Dear colleague,

Your Jones geometry (static fields parallel) and your magnetoelectric geometry (static fields crossed) measure one and the same coefficient. The six problems below prove this for a fluid and end with its value for atomic hydrogen.

**Premises and conventions.** The fluid is achiral, non-absorbing, non-magnetic and isotropic without fields. The static fields $\mathbf E$ and $\mathbf B$ are uniform, and light travels along $\mathbf k=k\hat{\mathbf z}$ with phase $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$. Let $\varepsilon_{ij}$ be the relative permittivity for the two transverse components, after the longitudinal optical field has been eliminated. I treat its part bilinear in $\mathbf E$ and $\mathbf B$, and "birefringence" means the contribution of that part. For a transverse vector I write $u_+=u_x+iu_y$. Angles are measured from $x$ towards $y$, and these axes stay fixed in the laboratory when $\mathbf k$ is reversed.

## Problem 1. What does symmetry allow?

Find the form of the bilinear part of $\varepsilon_{ij}$.

**Solution.** Inversion leaves $\varepsilon_{ij}$ and $\mathbf B$ unchanged and reverses $\mathbf k$ and $\mathbf E$. The bilinear part is therefore odd in $\mathbf k$. Onsager's relation reads

$$\varepsilon_{ij}(\mathbf k,\mathbf E,\mathbf B)=\varepsilon_{ji}(-\mathbf k,\mathbf E,-\mathbf B).$$

On the bilinear part the two sign changes cancel, so this part is symmetric. Without absorption it is also Hermitian, hence real. It consists of a multiple of $\delta_{ij}$, which splits no polarisations, and a traceless matrix

$$\begin{pmatrix}\operatorname{Re}t&\operatorname{Im}t\\ \operatorname{Im}t&-\operatorname{Re}t\end{pmatrix}.$$

A rotation by $\varphi$ about $\mathbf k$ multiplies $t$ by $e^{2i\varphi}$. Among the products of one component of $\mathbf E$ and one of $\mathbf B$, just $E_+B_+$ does the same. Hence $t=CE_+B_+$, and field components along $\mathbf k$ drop out.

The reflection $y\to-y$ gives $t\to t^*$ and $E_+\to E_+^*$. Because $\mathbf B$ is axial, $B_+\to-B_+^*$. This requires $C^*=-C$, so with a real coefficient $g$

$$t=i\,g\,E_+B_+,\qquad g(-\mathbf k)=-g(\mathbf k).$$

## Problem 2. Are there two mechanisms or one?

The tensors $E_i(\hat{\mathbf k}\times\mathbf B)_j$ and $B_i(\hat{\mathbf k}\times\mathbf E)_j$, symmetrised in $i,j$, look like separate sources of birefringence. Compare them.

**Solution.** For transverse $i,j$, writing out the components gives

$$E_i(\hat{\mathbf k}\times\mathbf B)_j-B_i(\hat{\mathbf k}\times\mathbf E)_j=-\delta_{ij}\,\hat{\mathbf k}\cdot(\mathbf E\times\mathbf B).$$

The difference is isotropic, so the traceless parts coincide. The traceless part of $\tfrac12(u_iv_j+v_iu_j)$ has $t=\tfrac12u_+v_+$, and $(\hat{\mathbf k}\times\mathbf B)_+=iB_+$. Each symmetrised tensor therefore has $t=\tfrac i2E_+B_+$. Microscopic theory may produce both, but their coefficients add up to one $g$.

## Problem 3. Compare the two geometries

Let the transverse fields have magnitudes $E,B$ and angles $\theta_E,\theta_B$. Find the optical axes and the birefringence.

**Solution.** Now $t=gEB\,e^{i(\theta_E+\theta_B+\pi/2)}$. The traceless matrix has eigenvalues $\pm gEB$, and the upper sign belongs to polarisation along

$$\phi=\tfrac12\left(\theta_E+\theta_B+\tfrac{\pi}{2}\right).$$

With $n_0$ the index without fields, $\delta n=\delta\varepsilon/(2n_0)$ to first order, so

$$\Delta n\equiv n(\phi)-n(\phi+\tfrac{\pi}{2})=\frac{gEB}{n_0}.$$

- **Jones:** $\theta_E=\theta_B=0$ gives $\phi=\pi/4$, so the axes bisect the angles between the common field direction and its normal.
- **Magnetoelectric:** $\theta_E=0$, $\theta_B=\pi/2$ gives $\phi=\pi/2$, so the axes lie along $\mathbf B$ and $\mathbf E$.

The angles of the fields turn the axes and leave $\Delta n$ unchanged. Thus

$$\Delta n_{\rm Jones}=\Delta n_{\rm ME},$$

and both reverse sign with $\mathbf k$, since $g$ does.

The plot below shows the traceless bilinear part of the permittivity, in units of $gEB$, for light polarised linearly at the angle $\chi$ from $x$, with the same $E$, $B$ and $\mathbf k$ in both geometries. The two curves have the same amplitude and are shifted by $\pi/4$: turning $\mathbf B$ from parallel to crossed moves the optical axes but leaves the birefringence unchanged.

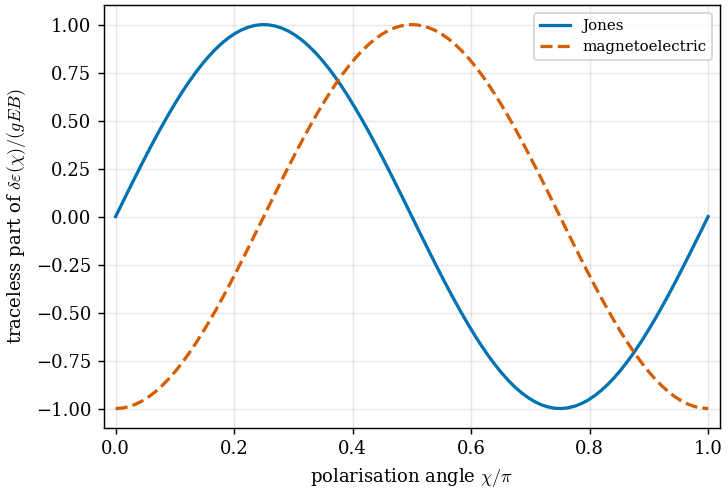

## Problem 4. Obtain $g$ from an energy derivative

Consider a dilute gas of $N$ spherical atoms per volume with fixed nuclei. The part of an atom's energy in static fields that is quadratic in each field is

$$W=\eta_1E^2B^2+\eta_2(\mathbf E\cdot\mathbf B)^2 .$$

Find $g$ to first order in $N$ for $\omega\to0$.

**Solution.** Add the optical fields $\mathbf e$ and $\mathbf b=\hat{\mathbf k}\times\mathbf e/c$. The ratio $b/e=1/c$ stays finite as $\omega\to0$, whereas couplings to field gradients carry a further factor $k$ and vanish. The mixed derivative

$$M_{ij}=\frac{\partial^2W}{\partial E_i\partial B_j}=4\eta_1E_iB_j+2\eta_2\left[B_iE_j+\delta_{ij}\,\mathbf E\cdot\mathbf B\right]$$

gives the induced moments $d_i=-M_{ij}b_j$ and $m_j=-M_{ij}e_i$. The current $\partial_t\mathbf P+\nabla\times\mathbf M$ corresponds to an effective dipole $\mathbf d-\mathbf k\times\mathbf m/\omega$ per atom. The effective polarisability $\delta\alpha_{ij}$ therefore obeys

$$e_i\,\delta\alpha_{ij}\,e_j=-2e_iM_{ij}b_j=\frac2c\left[4\eta_1(\mathbf E\cdot\mathbf e)(\hat{\mathbf k}\times\mathbf B\cdot\mathbf e)+2\eta_2(\mathbf B\cdot\mathbf e)(\hat{\mathbf k}\times\mathbf E\cdot\mathbf e)\right].$$

Both tensors of Problem 2 appear, and their traceless parts add. With $\delta\varepsilon_{ij}=N\delta\alpha_{ij}/\varepsilon_0$,

$$g=\frac{N(4\eta_1+2\eta_2)}{\varepsilon_0c}\qquad(\mathbf k\parallel+\hat{\mathbf z}).$$

## Problem 5. Perturbation theory for the hydrogen atom

Find $\eta_1$ and $\eta_2$ for the 1s state, with a non-relativistic electron and an infinitely heavy nucleus.

**Solution.** Use atomic units, with $\mathbf F=\mathbf E/E_a$, $\boldsymbol\beta=\mathbf B/B_a$, $E_a=E_h/(ea_0)$ and $B_a=\hbar/(ea_0^2)$. Then

$$H=H_0+\mathbf F\cdot\mathbf r+\tfrac12\boldsymbol\beta\cdot\mathbf L+V,\qquad V=\tfrac18\left[\beta^2r^2-(\boldsymbol\beta\cdot\mathbf r)^2\right].$$

Without spin–orbit coupling, the spin Zeeman energy is independent of $\mathbf F$ and does not enter $W$.

With $\psi_0=e^{-r}/\sqrt\pi$, one has $(H_0-E_0)(f\psi_0)=\psi_0\,\mathcal Df$, where $\mathcal D=-\tfrac12\nabla^2+\partial_r$. Let $z$ be the coordinate along $\mathbf F$ and $Q=(\hat{\boldsymbol\beta}\cdot\mathbf r)^2-r^2/3$. Polynomials solve all the equations needed:

| Equation | Solution |
|---|---|
| $\mathcal D(a_1z)=z$ | $a_1=1+\frac r2$ |
| $\mathcal D(a_2z)=a_1z$ | $a_2=\frac{11}{6}+\frac{11r}{12}+\frac{r^2}{6}$ |
| $\mathcal Du=r^2-3$ | $u=\frac{r^3}{3}+r^2-\frac{11}{2}$ |
| $\mathcal D(sQ)=Q$ | $s=\frac12+\frac r3$ |

The constant in $u$ makes $\langle u\rangle=0$, where $\langle\cdot\rangle$ is the 1s average.

*Diamagnetic part.* Let $G$ be the inverse of $H_0-E_0$ on the states orthogonal to $\psi_0$. Third-order theory, twice in $\mathbf F\cdot\mathbf r$ and once in $V$, gives

$$W_d=\langle \mathbf F\cdot\mathbf r\,G(V-\langle V\rangle)G\,\mathbf F\cdot\mathbf r\rangle+2\langle VG\,\mathbf F\cdot\mathbf r\,G\,\mathbf F\cdot\mathbf r\rangle .$$

Insert $V=\tfrac{\beta^2}{8}(\tfrac23r^2-Q)$. For an angle $\gamma$ between the fields, the angular average of $z^2Q$ is $\tfrac{2}{15}r^4(\cos^2\gamma-\tfrac13)$. Hence

$$W_d=\frac{F^2\beta^2}{8}\left[\tfrac23A-D\left(\cos^2\gamma-\tfrac13\right)\right],$$

$$A=\left\langle\tfrac{r^2}{3}\left[a_1^2(r^2-3)+2a_1u\right]\right\rangle,\qquad D=\tfrac{2}{15}\left\langle r^4(a_1^2+2a_1s)\right\rangle .$$

*Paramagnetic part.* $\mathbf L$ annihilates $\psi_0$ and commutes with $H_0$. The energy of second order in $\mathbf F$ is thus $-\langle\mathbf F\cdot\mathbf r\,(H_0-E_0+\tfrac12\boldsymbol\beta\cdot\mathbf L)^{-1}\,\mathbf F\cdot\mathbf r\rangle$. Its term quadratic in $\beta$ is

$$W_p=-\tfrac14XF^2\beta^2\sin^2\gamma,\qquad X=\langle zG^3z\rangle=\left\langle\tfrac{r^2}{3}a_1a_2\right\rangle .$$

The radial integrals are $A=$ 112.875, $D=$ 53.25 and $X=$ 13.2917. Collecting $W_d+W_p=p\,F^2\beta^2+q\,(\mathbf F\cdot\boldsymbol\beta)^2$ gives

$$p=\frac A{12}+\frac D{24}-\frac X4,\qquad q=\frac X4-\frac D8,$$

or $p=$ 8.3021 and $q=$ −3.3333. In SI units $\eta_1=pE_h/(E_aB_a)^2$ and $\eta_2=qE_h/(E_aB_a)^2$.

## Problem 6. Both birefringences of atomic hydrogen

Evaluate them for a gas of 1s atoms with $N=$ 10²⁵ m⁻³, $E=$ 10⁶ V/m and $B=$ 10 T, in the limit $\omega\to0$.

**Solution.** To first order in $N$, set $n_0=1$ in Problem 3. With the fine-structure constant $\alpha=E_ha_0/(\hbar c)$, Problems 3 to 5 combine to

$$\Delta n=4\pi\alpha\,Na_0^3\,(4p+2q)\,\frac{E}{E_a}\frac{B}{B_a}.$$

The atomic factor $4p+2q$ is 26.542. The two geometries give:

| Geometry | Bilinear part of | $\mathbf k\parallel+\hat{\mathbf z}$ | $\mathbf k\parallel-\hat{\mathbf z}$ |
|---|---|---|---|
| Jones, $\mathbf E\parallel\mathbf B\parallel\hat{\mathbf x}$ | $n(\pi/4)-n(3\pi/4)$ | 2.98 × 10⁻¹⁶ | −2.98 × 10⁻¹⁶ |
| Magnetoelectric, $\mathbf E\parallel\hat{\mathbf x}$, $\mathbf B\parallel\hat{\mathbf y}$ | $n(\pi/2)-n(0)$ | 2.98 × 10⁻¹⁶ | −2.98 × 10⁻¹⁶ |

From the first row to the second, the optical axes of the bilinear part turn by $\pi/4$, and its contribution to the birefringence stays the same.